Electron-hole-pair damping in the resonant-level model: the assumption of a constant density of states

Result and assumption

A vibrational mode of mass M shifts an adsorbate level by e1 per unit displacement. The level has density of states ρ_F per spin at the Fermi level. At zero temperature and to second order in e1, the rate of the vibrational transition 1 → 0 is

Γ0 = 2πħ (e1 ρ_F)²/M,

with both spins included. The assumption examined here is that the density of states of the level stays constant over one vibrational quantum ħω on either side of the Fermi level. Without it, the first correction is of order (ħω)². For a Lorentzian level its size is bounded in terms of the distance of the resonance pole from the Fermi level, so a width large compared with ħω is a sufficient condition but not a necessary one.

Model and conventions

Energies are counted from the Fermi level. For each spin, one adsorbate orbital |a⟩ of energy d hybridises with a continuum of metal states. The electrons do not interact with each other. Diagonalising the one-electron Hamiltonian at fixed nuclei gives states |j⟩ of energy ε_j, and the density of states projected on the orbital is

ρ(ε) = Σ_j |⟨a|j⟩|² δ(ε − ε_j), with ρ_F = ρ(0).

The mode is harmonic with displacement Q and angular frequency ω. Its coupling to the electrons is

H' = e1 Q Σ_σ (n_aσ − ⟨n_aσ⟩),

where n_aσ is the occupation of the orbital with spin σ. The mean force is absorbed in the equilibrium position, at which Q = 0 and d is defined. The hybridisation does not depend on Q.

The golden-rule rate

Initially the mode holds one quantum and the electrons fill all states below the Fermi level. In the final state the mode is in its ground state and one electron has moved from an occupied state j to an empty state l. The matrix element is

e1 ⟨0|Q|1⟩ ⟨l|a⟩⟨a|j⟩, with |⟨0|Q|1⟩|² = ħ/(2Mω).

Fermi's golden rule, summed over j and l and multiplied by 2 for spin, gives

Γ = 2 (2π/ħ) e1² [ħ/(2Mω)] J = [2π e1²/(Mω)] J,

J = ∫ ρ(ε) ρ(ε + ħω) dε, taken from ε = −ħω to ε = 0.

The limits express the exclusion principle: the hole energy ε must lie below the Fermi level and the electron energy ε + ħω above it.

Where the assumption enters

Up to this point ρ may have any shape. If ρ is replaced by ρ_F in the whole interval from −ħω to +ħω, then J = ħω ρ_F². The factor ω from the number of available pairs cancels the factor 1/ω from the squared vibrational amplitude, and Γ becomes Γ0.

To lift the assumption, write E = ħω and ε = −sE, with s between 0 and 1. The ratio of the two rates is then

F = Γ/Γ0 = (1/ρ_F²) ∫ ρ(−sE) ρ((1 − s)E) ds, taken from s = 0 to s = 1.

Here s is the share of the quantum carried by the hole and 1 − s the share carried by the electron. At given ω and ρ, F depends neither on e1 nor on M.

Replacing E by −E and s by 1 − s leaves the integral unchanged. F is therefore even in E, and if ρ is smooth at the Fermi level there is no correction linear in ħω. A slope of ρ favours the electron and disfavours the hole, or the reverse, and the average over s cancels the two effects to first order.

The first correction for a general level

Let ρ' and ρ'' be the first and second derivatives of ρ at the Fermi level. To second order in E,

ρ(−sE) = ρ_F − sE ρ' + s²E² ρ''/2,

ρ((1 − s)E) = ρ_F + (1 − s)E ρ' + (1 − s)²E² ρ''/2.

The terms of order E² in the product are

E² { ρ_F ρ'' [s² + (1 − s)²]/2 − (ρ')² s(1 − s) }.

The average of s² + (1 − s)² over s is 2/3, and that of s(1 − s) is 1/6. Hence F = 1 + C up to terms of order E⁴, with

C = (ħω)² [ ρ''/(3ρ_F) − (ρ'/ρ_F)²/6 ].

The slope term lowers the rate: the changes linear in ρ' cancel in the average over s, and what remains of the slope is the product of a gain on one side of the Fermi level and a loss on the other, which is negative. The curvature term raises the rate where ρ is convex and lowers it where ρ is concave.

The first correction for a Lorentzian level

Let the hybridisation be independent of energy, with no energy-dependent level shift. The projected density of states is then

ρ(ε) = (Δ/π) / [(ε − d)² + Δ²],

where Δ is the half width at half maximum and 2Δ the full width. With R² = d² + Δ², the values at the Fermi level are

ρ_F = Δ/(πR²), ρ'/ρ_F = 2d/R², ρ''/ρ_F = (6d² − 2Δ²)/R⁴.

Inserting them gives

C = (ħω)² [ (6d² − 2Δ²)/3 − (2/3)d² ] / R⁴ = (2/3)(ħω)² (2d² − Δ²)/(d² + Δ²)².

The corrected rate is

Γ = (2πħ/M)(e1 ρ_F)² [ 1 + (2/3)(ħω)² (2d² − Δ²)/(d² + Δ²)² ].

The correction is negative for |d| < Δ/√2, where the Fermi level lies near the top of the resonance, and positive for |d| > Δ/√2. To see its range at fixed width, set y = d²/Δ². Then

C = (2/3)(ħω/Δ)² g(y), with g(y) = (2y − 1)/(1 + y)² and dg/dy = (4 − 2y)/(1 + y)³.

The function g starts at −1 for y = 0, rises to 1/3 at y = 2 and then falls towards zero. Thus C lies between −(2/3)(ħω/Δ)² and +(2/9)(ħω/Δ)². This is the sense in which a small ratio of ħω to the width suffices.

A second bound holds without any condition on the width. Since |2d² − Δ²| ≤ 2(d² + Δ²),

|C| ≤ (4/3)(ħω/R)².

The length R is the distance in the complex energy plane from the Fermi level to the poles of ρ at d ± iΔ. For |E| < R both arguments of ρ in the integral for F stay inside the circle in which ρ is analytic. The expansion of F in powers of ħω therefore converges for ħω < R. A narrow level far from the Fermi level meets this condition even when ħω exceeds its width.

The ratio to all orders in ħω

For the Lorentzian the integral can be done in closed form. With u = ε − d, A = u² + Δ² and B = (u + E)² + Δ², partial fractions give

1/(AB) = [ (1 − 2u/E)/A + (3 + 2u/E)/B ] / (E² + 4Δ²).

Integration from u = −d − E to u = −d and division by E ρ_F² yield

F = R⁴/[E(E² + 4Δ²)] × { (1/E) ln( [(d + E)² + Δ²][(d − E)² + Δ²]/R⁴ ) + (1/Δ)[ arctan((d + E)/Δ) + arctan((E − d)/Δ) ] }.

This expression measures what the first correction leaves out.

Size for a model of the C–O stretch on a metal surface

The model has one spin-degenerate acceptor orbital above the Fermi level and represents the metal by a constant hybridisation. Its parameters are assumed: a quantum ħω = 250 meV, a level position d = 2.5 eV, a half width Δ = 1 eV and a level shift of magnitude |e1| = 8 eV/Å. The displacement Q is the change in C–O distance, and the motion of the molecule against the surface is left out. With atomic masses of 12 amu and 16 amu, M is the reduced mass, 6.86 amu. The numbers that follow belong to this model.

The density of states at the Fermi level is ρ_F = 0.0439 per eV and spin. The constant-density formula gives Γ0 = 0.718 ps⁻¹, or a lifetime 1/Γ0 = 1.393 ps.

The pole distance is R = 2.69 eV, which exceeds ħω. The two parts of the first correction are

curvature term: 1.41 %
slope term: -0.50 %
sum C: 0.91 %

The closed form gives F − 1 = 0.92 %, and the lifetime becomes 1.380 ps.

The cancellation of the linear term matters here. To first order in energy, ρ at one quantum above the Fermi level differs from ρ_F by the fraction 2dħω/R², which is 17.2 %. The density of states is thus far from constant on the scale of C, yet the rate changes by less than a tenth of that fraction.

If e1 is inferred from a rate by means of the constant-density formula, the inferred magnitude is |e1|√F. In this model it is too large by 0.46 %.

If the stretch shifts several equivalent orthogonal orbitals equally, and neither the coupling nor the hybridisation mixes them, their rates add. Γ and Γ0 then grow by the same factor, and F is unchanged.

Dependence on position and width

The table keeps the same ħω and varies the assumed level position and half width. The last two columns give the first correction and the result to all orders in ħω.

d (eV) | Δ (eV) | C (%) | F − 1 (%)
2.5 | 1 | 0.91 | 0.92
2.5 | 0.1 | 1.33 | 1.34
0 | 1 | -4.17 | -4.00
0 | 0.5 | -16.67 | -14.36

In the second row ħω is larger than the full width 2Δ, yet the rate changes by no more than 1.34 %, because the pole remains far from the Fermi level. The narrowing of the level acts on the rate chiefly through ρ_F, which Γ0 already contains.

In the last two rows the level sits at the Fermi level, so R = Δ and C = −(2/3)(ħω/Δ)². Halving the width makes C four times as large. In the last row the first correction overestimates the reduction of the rate, and the closed form is the one to use.

The reduction of the rate turns into an increase as the level moves away from the Fermi level. The curves give F − 1 and the first correction C against d, at ħω = 250 meV and for half widths of 1 eV and 0.5 eV. For the narrower level the change of sign comes at a smaller d, and near d = 0 the first correction lies visibly below the full result.

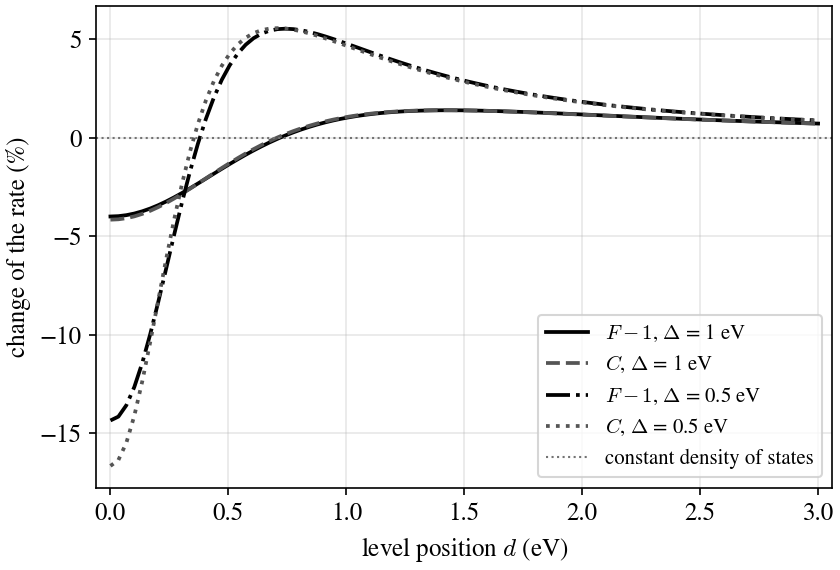

For this Lorentzian model at zero temperature and to second order in e1, a sufficient condition for the constant-density formula is therefore ħω ≪ √(d² + Δ²).